\section*{What shorted end plates do to a hydrogen column, and how the effect responds}

I take a long hydrogen column at 10~mTorr in a uniform axial field $B$ of 300~gauss. The question for these notes is one of response. Conducting end plates change the rate at which ions cross the field. If I now change one condition of the column and hold the rest, does the effect of the plates grow or shrink, and by how much?

\subsection*{Model and conventions}

The ions are H$_3^+$ with mass $M=$ 3.02~amu. Ions and electrons share one density $n(r)$, and $n'=dn/dr<0$. Temperatures $T_e$ and $T_i$ are energies, uniform in space. I assume $T_e=$ 3~eV and $T_i=$ 0.1~eV. The neutral gas is at rest at a fixed temperature, so each collision frequency is proportional to pressure: $\nu_e=k_e p$ and $\nu_i=k_i p$. I assume $k_e=$ 3 and $k_i=$ 0.06, both in $\mu\mathrm{s}^{-1}\,\mathrm{mTorr}^{-1}$. These four assumed values make the numbers below those of a model column.

I drop inertia, take azimuthal symmetry and set the azimuthal electric field to zero. For a species of charge $q=\pm e$, mass $m$ and temperature $T$, the radial and azimuthal force balances are
\begin{equation}
m\nu u_r-qBu_\theta=qE_r-T\frac{n'}{n},\qquad
m\nu u_\theta+qBu_r=0 .
\end{equation}
The second gives $u_\theta=-(qB/m\nu)u_r$. I put this into the first and define the mobility $\mu=e/(m\nu)$, a positive number for both species. The radial fluxes become
\begin{equation}
\Gamma_i=\mu_{i\perp}nE_r-D_{i\perp}n',\qquad
\Gamma_e=-\mu_{e\perp}nE_r-D_{e\perp}n',
\end{equation}
\begin{equation}
\mu_{\perp}=\frac{\mu}{1+\mu^2B^2},\qquad D_\perp=\frac{\mu_\perp T}{e}.
\end{equation}
I write $a=\mu_iB$ and $b=\mu_eB$ for the ratios of gyrofrequency to collision frequency. In the column as set up, $a=$ 1.60 and $b=$ 176.

\subsection*{Loss without and with the short circuit}

\textbf{Local ambipolar loss.} Here no net radial current flows at any radius, so $\Gamma_i=\Gamma_e$. Equating the two fluxes fixes the field:
\begin{equation}
E_r=V_a\frac{n'}{n},\qquad
V_a=\frac{D_{i\perp}-D_{e\perp}}{\mu_{i\perp}+\mu_{e\perp}} .
\end{equation}
Putting it back gives $\Gamma=-D_{a\perp}n'$ with
\begin{equation}
D_{a\perp}=\frac{\mu_{e\perp}D_{i\perp}+\mu_{i\perp}D_{e\perp}}{\mu_{i\perp}+\mu_{e\perp}}
=\frac{T_e+T_i}{e}\,\frac{\mu_{i\perp}\mu_{e\perp}}{\mu_{i\perp}+\mu_{e\perp}} .
\end{equation}

\textbf{Short-circuited loss.} Now the plates are conductors, joined electrically to the side wall. I take the potential drop from plasma to plate to be the same on every field line. The plasma potential then does not depend on $r$, so $E_r=0$ and the ions cross the field with $D_{i\perp}$. The radial fluxes no longer have to match, because a current along $B$ and through the plates closes the circuit.

The gain $G$ is the ratio of the two radial ion fluxes at the same $n'$:
\begin{equation}
G=\frac{D_{i\perp}}{D_{a\perp}}=\frac{T_i}{T_e+T_i}\,(1+S),\qquad
S=\frac{\mu_{i\perp}}{\mu_{e\perp}}=\frac{a}{b}\,\frac{1+b^2}{1+a^2}.
\end{equation}
Since $\mu_i/\mu_e=a/b$, multiplying out $1+S$ gives the same gain in terms of the mobilities:
\begin{equation}
G=\frac{T_i}{T_e+T_i}\left(1+\frac{\mu_i}{\mu_e}\right)\frac{1+\mu_e\mu_iB^2}{1+\mu_i^2B^2}
\;\longrightarrow\;
\frac{T_i}{T_e+T_i}\,\frac{1+\mu_e\mu_iB^2}{1+\mu_i^2B^2}
\quad(\mu_e\gg\mu_i).
\end{equation}
In this column $\mu_e/\mu_i=$ 110, so dropping the middle factor lowers $G$ by 0.90\%. I keep the factor.

\subsection*{The starting point}

The calculation gives $D_{i\perp}=$ 1.50~m$^2$/s and $D_{a\perp}=$ 0.580~m$^2$/s, hence $G=$ 2.58. Shorting the ends raises the cross-field ion loss by that factor.

The field $E_r$ shows why. Here $V_a=$ 0.0613~V is positive and $n'$ is negative, so the ambipolar field points inward and holds the ions back. The plates remove it. In terms of $V_a$ the gain is
\begin{equation}
G=\frac{T_i}{T_i-eV_a},\qquad eV_a=\frac{S\,T_i-T_e}{1+S}.
\end{equation}
This gives me a rule for the sign:
\begin{equation}
G>1\quad\Longleftrightarrow\quad S>\frac{T_e}{T_i}\quad\Longleftrightarrow\quad D_{i\perp}>D_{e\perp}.
\end{equation}
At the start $S=$ 79.1 against $T_e/T_i=$ 30.

The same comparison tells me where the electrons go. Each ionisation makes one ion and one electron, so in steady state the total losses of the two species agree. The radial surplus of ions at the side wall is therefore matched by a surplus of electrons at the plates. As a share of the radial ion loss it is $1-D_{e\perp}/D_{i\perp}$, here 62.1\%.

For the predictions I need one more relation. If a change multiplies $S$ by $\lambda$ and leaves the temperatures alone, then
\begin{equation}
\frac{G_{\rm new}}{G}=\frac{1+\lambda S}{1+S},
\end{equation}
which lies between 1 and $\lambda$.

\subsection*{Change 1: the field goes up to 600 gauss}

\textbf{Reasoning.} A stronger field slows both species across $B$. The electrons have $b>a$, so their perpendicular mobility falls by the larger factor, and $S$ rises. The ambipolar field must then hold the ions more firmly, and removing it matters more. The sign is therefore up, although the shorted loss itself goes down.

For the size, let the field be multiplied by $\kappa$. Then
\begin{equation}
\lambda=\frac{1+\kappa^2b^2}{1+b^2}\,\frac{1+a^2}{1+\kappa^2a^2},\qquad
\lambda_0=\frac{\kappa^2(1+a^2)}{1+\kappa^2a^2}.
\end{equation}
For $\kappa>1$ I have $1+\kappa^2b^2<\kappa^2(1+b^2)$, so $\lambda<\lambda_0$. With $\kappa=2$ this caps the growth of $G$ at a factor 1.27. A naive $B^2$ scaling would have promised a factor 4. The ions spoil it, because they are magnetised too.

\textbf{Calculation.} The gain becomes 3.27, a factor 1.26 above the start. Meanwhile $D_{i\perp}$ falls to 0.475~m$^2$/s. Letting $B\to\infty$ gives the ceiling
\begin{equation}
G_\infty=\frac{T_i}{T_e+T_i}\left(1+\frac{\mu_e}{\mu_i}\right),
\end{equation}
which is 3.58 for this column. No field, however strong, lifts the gain beyond it.

\subsection*{Change 2: the field goes down to 100 gauss}

\textbf{Reasoning.} By the same argument $S$ falls. The new question is whether it falls below $T_e/T_i$. At zero field $S=\mu_i/\mu_e$, which is below $T_e/T_i$, so the sign must flip somewhere on the way down. Setting $D_{i\perp}=D_{e\perp}$ and solving for the field gives
\begin{equation}
B_1^2=\frac{T_e\mu_e-T_i\mu_i}{\mu_i\mu_e\,(T_i\mu_e-T_e\mu_i)},
\end{equation}
with numerator and denominator both positive here. The value is $B_1=$ 115~gauss, above the new field. I therefore predict $G<1$: the plates now reduce the radial ion loss. Below $B_1$ the electrons diffuse across $B$ faster than the ions, the ambipolar field points outward, and the short circuit takes away a field that was pulling ions out.

For the size I use $\lambda_0$ again. With $\kappa<1$ the inequality turns round and $\lambda>\lambda_0$, so $G$ keeps more than a fraction 0.307 of its starting value.

\textbf{Calculation.} The gain is 0.817, a fraction 0.316 of the start and below one as predicted. The surplus reaching the plates has changed species as well: it now consists of ions.

The gain passes through one at $B_1$ and then flattens towards the ceiling $G_\infty$ as the field grows. The plot shows $G$ against $B$ for the starting column, with $p=$ 10~mTorr, $T_e=$ 3~eV and $T_i=$ 0.1~eV held fixed.

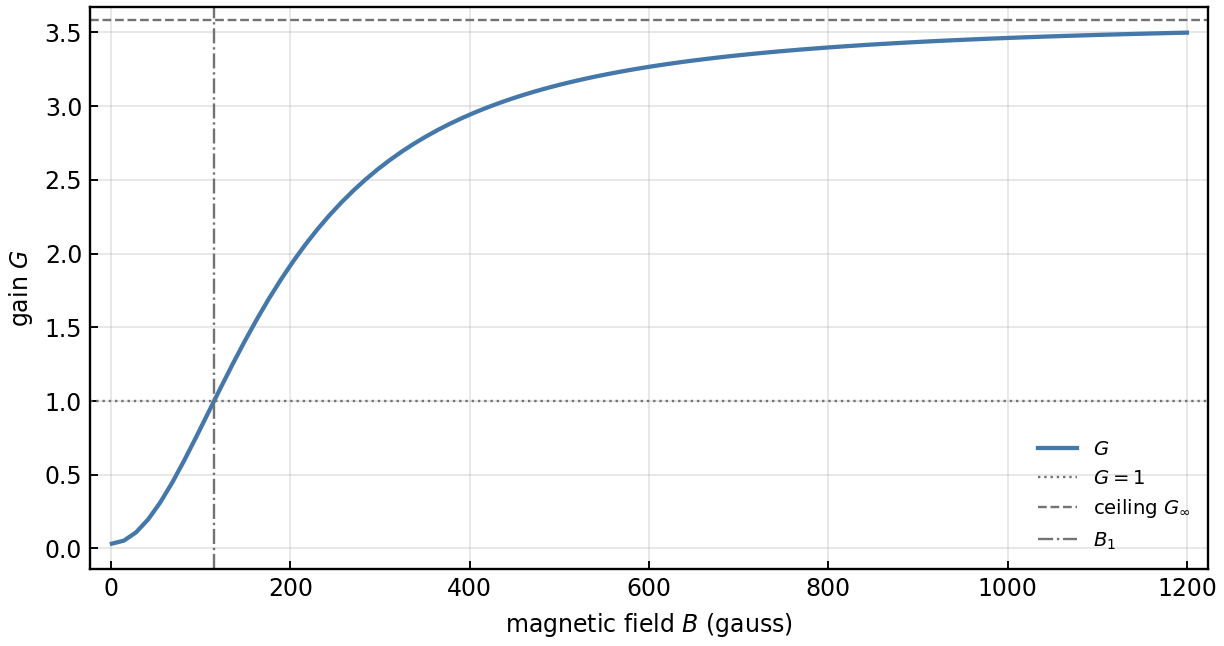

\subsection*{Change 3: the pressure goes up to 20 mTorr}

\textbf{Reasoning.} Both mobilities vary as $1/p$, so $a$ and $b$ depend on $B/p$, while $\mu_i/\mu_e$ does not depend on $p$. The gain is thus a function of $B/p$. Doubling the pressure does to $G$ what halving the field would do: it lowers $G$, to no less than a fraction 0.542 of its start.

It would be wrong to conclude that the shorted loss falls. At fixed $B$ and $T_i$, $D_{i\perp}$ is proportional to $a/(1+a^2)$. Halving $a$ multiplies this by
\begin{equation}
\Lambda=\frac{2(1+a^2)}{4+a^2},
\end{equation}
which exceeds 1 when $a^2>2$. Here $a^2=$ 2.55, so collisions help the ions across and $D_{i\perp}$ rises. The ambipolar coefficient rises more. Its factor is $2(1+ab)/(4+ab)$, which has the form of $\Lambda$ with $a^2$ replaced by the larger $ab$. The gain falls because its denominator grows faster than its numerator.

\textbf{Calculation.} $D_{i\perp}$ rises by a factor 1.08 and $D_{a\perp}$ by 1.98. The gain drops to 1.42, a fraction 0.548 of the start.

\subsection*{Change 4: the electrons heat to 6 eV}

\textbf{Reasoning.} I hold $k_e$ fixed, so no mobility changes and $S$ stays put. The shorted ions do not feel $T_e$ at all, since $D_{i\perp}$ contains $T_i$ alone. The ambipolar loss does feel it, through the sum $T_e+T_i$. The gain must therefore fall, by the factor $(T_e+T_i)/(2T_e+T_i)$, which is above one half.

\textbf{Calculation.} The factor is 0.508 and the gain is 1.31. The plates still enhance the loss, because $S$ exceeds the new $T_e/T_i$. The enhancement would vanish at $T_e=S\,T_i=$ 7.91~eV, where $V_a=0$ and the plates have no radial field to remove.

\subsection*{Change 5: the ions heat to 0.2 eV}

\textbf{Reasoning.} With $k_i$ fixed, $S$ again stays put. The shorted loss is proportional to $T_i$ and doubles. The ambipolar loss depends on the sum $T_e+T_i$, in which the ions have a small share. The gain rises by $2(T_e+T_i)/(T_e+2T_i)$, just short of two.

\textbf{Calculation.} The factor is 1.94 and the gain is 5.01, the largest in these notes. It also exceeds the ceiling $G_\infty$ found in Change 1, because that ceiling was computed with the old $T_i$.

\subsection*{Change 6: the ion mass doubles}

\textbf{Reasoning.} I imagine a model ion of mass $2M$ with $k_i$ unchanged. My first thought is that heavier ions are less mobile, so the shorted loss should fall. That holds for weakly magnetised ions. Here doubling $M$ halves $a$ at fixed $b$, and $S$ is proportional to $a/(1+a^2)$. The factor on $S$ is the same $\Lambda$ as in Change 3, and it exceeds 1. The gain should rise by at most a factor 1.08. Loosening the magnetic hold on the ions outweighs their lower mobility.

\textbf{Calculation.} The gain becomes 2.80, a factor 1.08 above the start.

The rise does not continue. The function $a/(1+a^2)$ has its maximum at $a=1$ and is unchanged under $a\to1/a$. Since $a\propto1/M$, the gain peaks at an ion mass $aM=$ 4.82~amu and is back at its starting value at $a^2M=$ 7.71~amu. Beyond that mass the first thought is right.

\subsection*{The responses side by side}

Each row changes one condition of the starting column. The coefficients are in m$^2$/s.

\begin{center}
\begin{tabular}{lccc}
Condition & $D_{i\perp}$ & $D_{a\perp}$ & $G$\\ \hline
start & 1.50 & 0.580 & 2.58\\
$B=$ 600 gauss & 0.475 & 0.145 & 3.27\\
$B=$ 100 gauss & 4.15 & 5.08 & 0.817\\
$p=$ 20 mTorr & 1.63 & 1.15 & 1.42\\
$T_e=$ 6 eV & 1.50 & 1.14 & 1.31\\
$T_i=$ 0.2 eV & 3.00 & 0.599 & 5.01\\
ion mass $2M$ & 1.63 & 0.581 & 2.80
\end{tabular}
\end{center}

The table separates two questions that are easy to merge. The column $D_{i\perp}$ says how fast shorted ions leave; $G$ says how much of that speed is due to the plates. Raising $B$ lowers the first and raises the second. Doubling $p$ from its starting value does the reverse. Heating the electrons changes the second and leaves the first alone. To predict a response I therefore ask first what the change does to $S=\mu_{i\perp}/\mu_{e\perp}$, then what it does to the temperature factor, and last whether $S$ still exceeds $T_e/T_i$.